# Trimethylindium in H₂ at 50 Torr: how does the decomposition rate respond when one condition changes?

**Question**

I am modelling the step $\mathrm{In(CH_3)_3\to In(CH_3)_2+CH_3}$ for trimethylindium dilute in H₂ at 50 Torr and 750 K. My model molecule has four assumed parameters: $s$ = 10 classical oscillators, a threshold $E_0$ = 2.0 eV, a frequency factor $A$ = 1.0 × 10¹⁶ s⁻¹ and a collision diameter $d$ = 0.5 nm. Above threshold it reacts at the Kassel rate $k(E)=A(1-E_0/E)^{s-1}$.

From the high- and low-pressure limits I built the Lindemann curve,

$$k_L=\frac{k_\infty k_{\rm low}}{k_\infty+k_{\rm low}},$$

and found $k_L/k_\infty$ = 0.934. Can I conclude that pressure hardly matters? What are the sign and size of the effect if, one at a time,

1. the pressure rises to 100 Torr,
2. N₂ replaces H₂,
3. $A$ doubles,
4. the temperature rises to 775 K,
5. the spread of $k(E)$ above threshold is halved with both limits fixed?

**Answer**

You cannot conclude that. The Lindemann curve is a ceiling, and with strong collisions your model runs at 0.185 times that ceiling. Change 2 lowers the rate and the other four raise it.

## Why the curve is a ceiling

Let $f(E)$ be the normalised Boltzmann distribution of internal energy, $\langle\cdot\rangle$ the average over it, and $F\ll1$ its fraction above threshold. The rate $k(E)$ is zero below $E_0$ and positive above, with a finite mean. Collisions occur at a rate $w$ independent of $E$, and they are strong: each draws a new energy from $f$.

In steady state the excited population $P(E)$, per molecule, obeys $wf=(w+k)P$. The first-order rate coefficient is therefore

$$k_{\rm uni}=\int kP\,dE=w\left\langle\frac{k}{k+w}\right\rangle. \tag{1}$$

Large $w$ gives $k_\infty=\langle k\rangle$, and small $w$ gives $k_{\rm low}=wF$.

Write $\langle\cdot\rangle_+$ for the average over the molecules above threshold, and $\bar k=\langle k\rangle_+=k_\infty/F$. Then $k_{\rm uni}=F\langle h(k)\rangle_+$ with the concave function $h(k)=wk/(k+w)$, whereas $k_L=Fh(\bar k)$. Average the identity

$$h(k)=h(\bar k)+\frac{w^2(k-\bar k)}{(\bar k+w)^2}-\frac{w^2(k-\bar k)^2}{(\bar k+w)^2(k+w)}.$$

The linear term drops out, leaving

$$k_L-k_{\rm uni}=\frac{Fw^2}{(\bar k+w)^2}\left\langle\frac{(k-\bar k)^2}{k+w}\right\rangle_+\ge0. \tag{2}$$

The gap vanishes when $k$ is constant above threshold and is positive otherwise.

## Your starting point

For $s$ classical oscillators, $f\propto E^{s-1}e^{-E/k_BT}$. With $b=E_0/k_BT$, $x=(E-E_0)/k_BT$ and the upper incomplete gamma function $\Gamma(s,b)$,

$$k_\infty=Ae^{-b},\qquad F=\frac{\Gamma(s,b)}{\Gamma(s)},$$

$$\frac{k_{\rm uni}}{k_\infty}=\frac{1}{\Gamma(s)}\int_0^\infty\frac{x^{s-1}e^{-x}\,dx}{1+(A/w)\,[x/(x+b)]^{s-1}}. \tag{3}$$

Take hard-sphere collisions in an ideal gas at pressure $p$,

$$w=\frac{p}{k_BT}\,\pi d^2\sqrt{\frac{8k_BT}{\pi\mu}},$$

where $\mu$ is the reduced mass of trimethylindium (159.9 amu) and H₂ (2.016 amu). This gives $w$ = 1.43 × 10⁹ s⁻¹ and $F$ = 3.62 × 10⁻⁶, and

- $k_\infty$ = 364 s⁻¹,
- $k_{\rm low}$ = 5160 s⁻¹,
- $k_L$ = 340 s⁻¹,
- $k_{\rm uni}$ = 63.0 s⁻¹.

These numbers, and all that follow, belong to the model.

## From the gap to the response

Let $y=k/(k+w)$ be the fractional depletion of a level and $z=1-y=P/f$. Define the rate-weighted average $\langle X\rangle_k=\langle kX\rangle/\langle k\rangle$. Equation (1) then has two forms:

$$k_{\rm uni}=k_{\rm low}\langle y\rangle_+=k_\infty\langle z\rangle_k. \tag{4}$$

Differentiating each gives the order in pressure,

$$n=\frac{\partial\ln k_{\rm uni}}{\partial\ln w}=\frac{\langle y^2\rangle_+}{\langle y\rangle_+}=1-\frac{\langle z^2\rangle_k}{\langle z\rangle_k}.$$

A mean square is at least the squared mean, so

$$\frac{k_{\rm uni}}{k_{\rm low}}\le n\le1-\frac{k_{\rm uni}}{k_\infty}. \tag{5}$$

The width of this window is $1-k_{\rm uni}/k_L$, **the relative gap below the Lindemann curve**. On that curve it closes to $n_L=k_L/k_{\rm low}$ = 0.0658. For your model it runs from 0.0122 to 0.827.

For a finite change $w\to\lambda w$, put $u=1/w$ and $g=1/k_{\rm uni}$. The left inequality says that $dg/du\ge1/F$. The right one says that $(g-1/k_\infty)/u$ does not increase with $u$. Integrating both shows that the ratio $r$ of new to old rate is

$$r=\frac{1}{1+\nu\,(1/\lambda-1)}, \tag{6}$$

with some $\nu$ inside the starting window (5). Since $0<\nu<1$, $r$ lies between 1 and $\lambda$.

## Predictions by reasoning

**1. Higher pressure.** Here $\lambda$ = 2.0. Collisions refill the depleted levels faster, so the rate rises, but less than in proportion. Equation (6) puts $r$ between 1.01 and 1.70.

**2. Nitrogen as carrier.** Assume the same diameter and strong collisions for N₂ (28.01 amu). Since $w\propto\mu^{-1/2}$, $\lambda$ = 0.289. The rate falls, with $r$ between 0.330 and 0.971.

**3. Doubled frequency factor.** Doubling both $k(E)$ and $w$ doubles (1). Doubling $k(E)$ alone therefore equals halving $w$ and then doubling the result, so $r=2/(1+\nu)$. The rate rises by a factor between 1.09 and 1.98.

**4. Higher temperature.** For either average in (4), a fixed function $X(E)$ obeys $d\langle X\rangle/dT=\mathrm{Cov}(X,E)/k_BT^2$. Your $k(E)$ increases with $E$, so heating raises $\langle y\rangle_+$ and lowers $\langle z\rangle_k$. At fixed pressure $w\propto T^{-1/2}$, which moves both the same way again. By (4), the rate grows by a larger factor than $k_{\rm low}$ and a smaller one than $k_\infty$. Those factors are 2.01 and 2.71, so the rate rises.

**5. Narrower spread.** Above threshold, replace $k$ by $k_\theta=\bar k+\theta(k-\bar k)$. This keeps $k_\infty$ and $k_{\rm low}$, and hence $k_L$. Because $h$ is concave, the rate is concave in $\theta$, equal to $k_L$ at $\theta=0$ and to the original rate at $\theta=1$. At $\theta=1/2$ it thus recovers at least half the gap, and by (2) no more than all of it. The rate rises by a factor between 3.20 and 5.39.

## Calculation

For changes 1 to 4 I evaluate (3) with the new parameters, and for change 5 I evaluate (1) with $k_{1/2}$. The last column is the ratio of new to old $k_L$.

| Change | Predicted range of $r$ | Calculated $r$ | Lindemann ratio |
|---|---|---|---|
| 1. Pressure to 100 Torr | 1.01 to 1.70 | 1.37 | 1.03 |
| 2. N₂ for H₂ | 0.330 to 0.971 | 0.530 | 0.861 |
| 3. $A$ doubled | 1.09 to 1.98 | 1.42 | 1.88 |
| 4. Temperature to 775 K | 2.01 to 2.71 | 2.40 | 2.65 |
| 5. Spread halved | 3.20 to 5.39 | 3.44 | 1 |

Each calculated ratio lies in its predicted range, and each new rate stays below its own Lindemann ceiling. For these changes from 50 Torr and 750 K, the Lindemann curve understates the response to pressure and carrier gas, overstates the response to $A$ and temperature, and misses the response to the spread.

The Lindemann curve has almost levelled off at $k_\infty$ by 50 Torr, while your model's rate $k_{\rm uni}$ lies well below it and is still climbing. Both are plotted against pressure in H₂ at 750 K, with $s$, $E_0$, $A$ and $d$ fixed, on logarithmic axes where the slope is the order in pressure. The curve between them has the spread of $k(E)$ halved and recovers at least half the gap $k_L-k_{\rm uni}$ at every pressure.

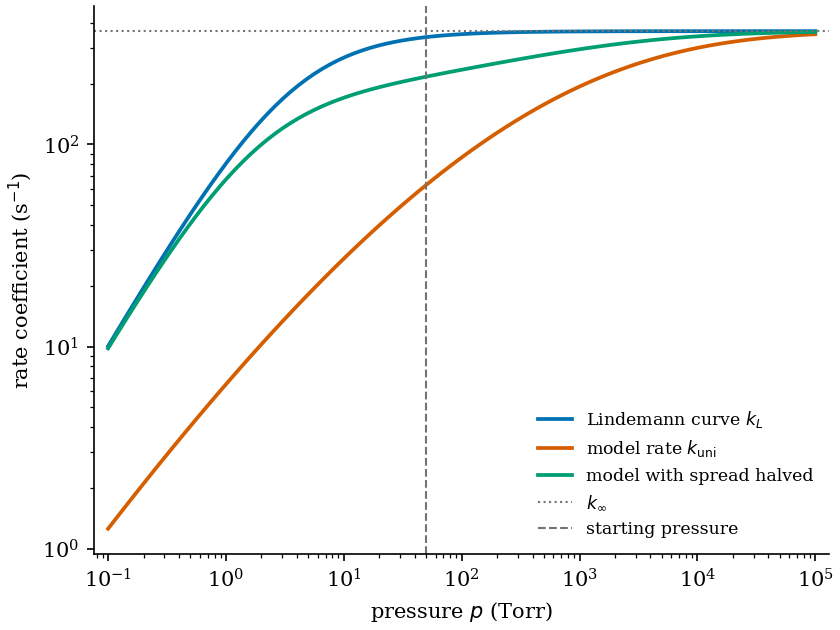

The Lindemann curve assigns every excited level the depletion belonging to $\bar k$, namely $\bar k/(\bar k+w)$ = 0.0658. The levels that carry $k_\infty$ have the larger mean depletion $\langle y\rangle_k$ = 0.827. At 50 Torr your model's order in pressure is $n$ = 0.474, against Lindemann's 0.0658.